\paragraph{Which equation, and for whom.}
Hartree atomic units are used, so lengths are in $a_0$ and energies in $E_h$. The atom has nuclear charge $Z$ and $N$ electrons in filled subshells. Its restricted Hartree--Fock orbitals are canonical and orthonormal, $\phi_i=r^{-1}u_i(r)Y_{l_im_i}$, with real $u_i$ and energies $\varepsilon_i<0$. The index $i$ or $j$ labels a subshell, and $l_i$ is its angular momentum. Define
\begin{equation}
W^L_{ij}(r)=\int_0^\infty \frac{r_<^L}{r_>^{L+1}}\,u_i(r')u_j(r')\,dr',
\qquad
c^L_{ij}=(2l_j+1)\left(\begin{array}{ccc} l_i&L&l_j\\0&0&0\end{array}\right)^2 ,
\label{W}
\end{equation}
where $r_<$ and $r_>$ are the smaller and larger of $r$ and $r'$. The radial equation is
\begin{equation}
-\frac12u_i''+\Big[\frac{l_i(l_i+1)}{2r^2}-\frac Zr+\sum_j2(2l_j+1)W^0_{jj}\Big]u_i
-\sum_{j,L}c^L_{ij}W^L_{ij}u_j=\varepsilon_iu_i .
\label{HF}
\end{equation}
The direct term has $L=0$ because the density of a filled subshell is spherical. Exchange connects orbitals of equal spin, so each spatial orbital enters it once.

\paragraph{Where the coefficient $c^L_{ij}$ comes from.}
Let $\gamma$ be the angle between $\mathbf r$ and $\mathbf r'$. The addition theorem gives $\sum_mY_{l_jm}(\Omega)Y^*_{l_jm}(\Omega')=(2l_j+1)P_{l_j}(\cos\gamma)/4\pi$. The multipole expansion of $1/|\mathbf r-\mathbf r'|$ multiplies this by $P_L(\cos\gamma)$, and
\begin{equation}
P_{l_j}P_L=\sum_\nu(2\nu+1)\left(\begin{array}{ccc} l_j&L&\nu\\0&0&0\end{array}\right)^2P_\nu .
\end{equation}
Integrating $P_\nu(\cos\gamma)Y_{l_im_i}(\Omega')$ over $\Omega'$ yields $4\pi Y_{l_im_i}(\Omega)/(2\nu+1)$ for $\nu=l_i$ and zero otherwise. What remains is $c^L_{ij}$. In particular, $c^0_{ij}$ is 1 for $l_i=l_j$ and 0 otherwise.

\paragraph{What is assumed about the tails.}
Each radial function is taken to have the large-$r$ form
\begin{equation}
u_i=A_i\,r^{b_i}e^{-a_ir}\,[1+O(1/r)],\qquad A_i\neq0,\quad a_i>0,
\label{tail}
\end{equation}
which may be differentiated twice term by term. The constants $a_i$ and $b_i$ are to be found. Differentiation gives
\begin{equation}
\frac{u_i''}{u_i}=a_i^2-\frac{2a_ib_i}{r}+O(r^{-2}).
\label{log}
\end{equation}

\paragraph{Why some exchange potentials are powers and others exponentials.}
Extend the inner integral in (\ref{W}) to infinity and subtract what was added:
\begin{equation}
W^L_{ij}=\frac{M^L_{ij}}{r^{L+1}}+\int_r^\infty\Big(\frac{r^L}{r'^{L+1}}-\frac{r'^L}{r^{L+1}}\Big)u_iu_j\,dr',
\qquad M^L_{ij}=\int_0^\infty r^Lu_iu_j\,dr .
\label{split}
\end{equation}
The remaining integral is exponentially small by (\ref{tail}). For $L\ge1$ the potential is therefore $O(r^{-L-1})$. For $L=0$ exchange requires $l_i=l_j$, and then $M^0_{ij}=\delta_{ij}$ by orthonormality. An off-diagonal monopole thus has no power-law part.

\paragraph{Where the charge $Z-N+1$ comes from.}
The direct term tends to $N/r$, since $\sum_j2(2l_j+1)=N$. The exchange term with $j=i$, $L=0$ contributes $-1/r$. With $q=Z-N+1$, let $S_i$ be the sum of $c^L_{ij}W^L_{ij}u_j$ over all other exchange terms. Inserting (\ref{log}) into (\ref{HF}) gives
\begin{equation}
\Big[-\frac{a_i^2}{2}-\varepsilon_i+\frac{a_ib_i-q}{r}+O(r^{-2})\Big]u_i=S_i .
\label{key}
\end{equation}
Everything below compares the two sides of this equation.

\paragraph{The highest occupied orbital, when higher multipoles are present.}
Let $H$ be the highest occupied subshell, with $\varepsilon_i<\varepsilon_H$ for $i\ne H$. For this coupled case assume also that no orbital outlasts it: $u_i=O(u_H)$. Each term of $S_H$ carries a potential that is $O(r^{-2})$ or exponentially small, so $S_H=O(r^{-2})u_H$. The constant and the $1/r$ term in (\ref{key}) must vanish separately:
\begin{equation}
a_H=k=\sqrt{-2\varepsilon_H},\qquad b_H=\frac qk,\qquad
\phi_H\propto r^{(Z-N+1)/k-1}e^{-kr},
\label{homo}
\end{equation}
where the last form gives the radial dependence.

\paragraph{Why a deeper orbital inherits $k$.}
For $i\ne H$ the assumption gives $a_i\ge k$, and $S_i=O(r^{-2}u_H)$. If $a_i=k$, the bracket in (\ref{key}) tends to $\varepsilon_H-\varepsilon_i>0$, hence $u_i=O(r^{-2}u_H)$. If $a_i>k$, the same bound holds because $u_i$ is exponentially smaller than $u_H$. Sources from subshells other than $H$ are therefore $O(r^{-4}u_H)$.

Let $\lambda$ be the smallest $L\ge1$ with $c^L_{iH}\ne0$. Suppose $\lambda$ is 1 or 2 and $M^\lambda_{iH}\ne0$. Then the source from $H$ dominates, being of order $r^{-\lambda-1}u_H$. A value $a_i>k$ would make the left side of (\ref{key}) exponentially smaller than the right, which is impossible. So $a_i=k$ and
\begin{equation}
u_i\sim\frac{c^\lambda_{iH}M^\lambda_{iH}}{\varepsilon_H-\varepsilon_i}\,\frac{u_H}{r^{\lambda+1}} .
\label{driven}
\end{equation}
The orbital has the exponential of $u_H$ and differs from it by an inverse power of $r$.

\paragraph{An $s$ core below an $s$ highest orbital.}
Here $H$ gives no source with $L\ge1$, but a $p$ subshell can mediate. By (\ref{key}), $u_p$ contains $M^1_{pH}r^{-2}u_H/[3(\varepsilon_H-\varepsilon_p)]$, because $c^1_{pH}=1/3$. It acts back on the $s$ core through $c^1_{ip}=1$, so that
\begin{equation}
u_i\sim\frac{u_H}{r^4(\varepsilon_H-\varepsilon_i)}\sum_p\frac{M^1_{ip}M^1_{pH}}{3(\varepsilon_H-\varepsilon_p)},
\end{equation}
provided the sum is nonzero. Subshells with $l_j\ge2$ couple to the $s$ core through $L=l_j$ and add at most $O(r^{-5}u_H)$ to the source. The common exponential thus needs a chain of multipoles with $L\ge1$.

\paragraph{Why the chain is absent when all orbitals are $s$.}
With all $l_i=0$, the $3j$ symbol leaves $L=0$. For $j\ne i$, equation (\ref{split}) becomes
\begin{equation}
W^0_{ij}=-\int_r^\infty\Big(\frac1r-\frac1{r'}\Big)u_iu_j\,dr'
\sim-\frac{A_iA_j}{(a_i+a_j)^2}\,r^{b_i+b_j-2}e^{-(a_i+a_j)r}.
\label{mono}
\end{equation}
The last form follows from $r'=r+t$, $1/r-1/r'\simeq t/r^2$ and $\int_0^\infty te^{-(a_i+a_j)t}dt=(a_i+a_j)^{-2}$. Multiplication by $u_j$ gives the source, and division by $u_i$ gives
\begin{equation}
\frac{S_i}{u_i}\sim-\sum_{j\ne i}\frac{A_j^2}{(a_i+a_j)^2}\,r^{2b_j-2}e^{-2a_jr}.
\end{equation}
This vanishes faster than any inverse power, whichever orbital decays more slowly. Equation (\ref{key}) then fixes every orbital separately:
\begin{equation}
a_i=k_i=\sqrt{-2\varepsilon_i},\qquad
\phi_i\propto r^{(Z-N+1)/k_i-1}e^{-k_ir}.
\label{sonly}
\end{equation}
The assumption $u_i=O(u_H)$ was not used here. Exchange between the orbitals is still present, but its source in the equation for $u_i$ decays at the rate $k_i+2k_j$, faster than $u_i$ itself.

\paragraph{Numbers for beryllium, $1s^22s^2$.}
Here $Z=N=4$, so $q=1$. Take a model Be atom with assumed orbital energies $\varepsilon_{1s}=-4.7\,E_h$ and $\varepsilon_{2s}=-0.3\,E_h$. Equation (\ref{sonly}) gives $k_{1s}=3.07\,a_0^{-1}$ and $k_{2s}=0.775\,a_0^{-1}$. With $r$ in units of $a_0$,
\begin{equation}
\phi_{1s}\propto r^{-0.674}\,e^{-3.07\,r},\qquad
\phi_{2s}\propto r^{0.291}\,e^{-0.775\,r}.
\end{equation}
The exchange source in the $1s$ equation decays at the rate $k_{1s}+2k_{2s}=4.62\,a_0^{-1}$, so it cannot carry the $2s$ exponential into the $1s$ tail. Between $r=5\,a_0$ and $r=10\,a_0$ these leading forms fall by $6.86$ decades for $1s$ and by $1.59$ decades for $2s$. In this model the two orbitals keep separate exponents.

The $1s$ tail falls much more steeply than the $2s$ tail, and the exchange source in the $1s$ equation falls more steeply still. The curves are the leading large-$r$ forms of $\phi_{2s}$, $\phi_{1s}$ and $|S_{1s}|/r$, each divided by its value at $r=5\,a_0$, for $Z=N=4$, $\varepsilon_{1s}=-4.7\,E_h$ and $\varepsilon_{2s}=-0.3\,E_h$. The source is divided by $r$ because $\phi_i$ contains $u_i/r$.

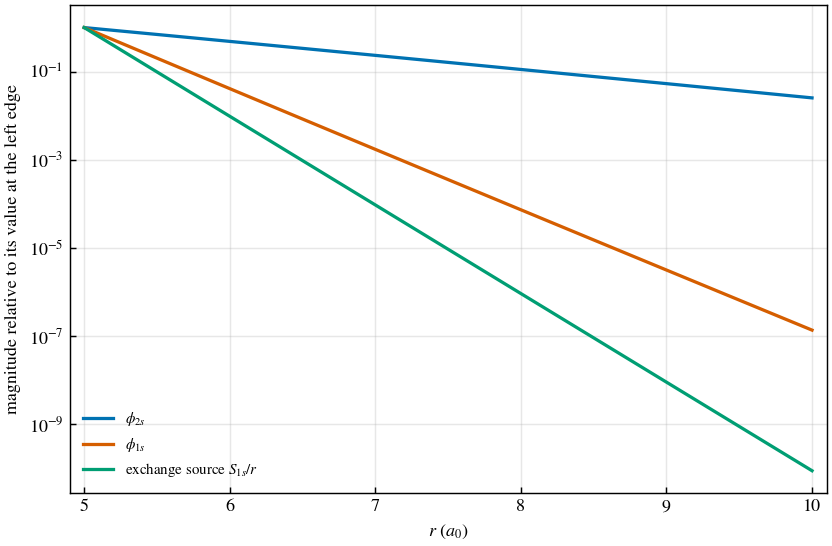

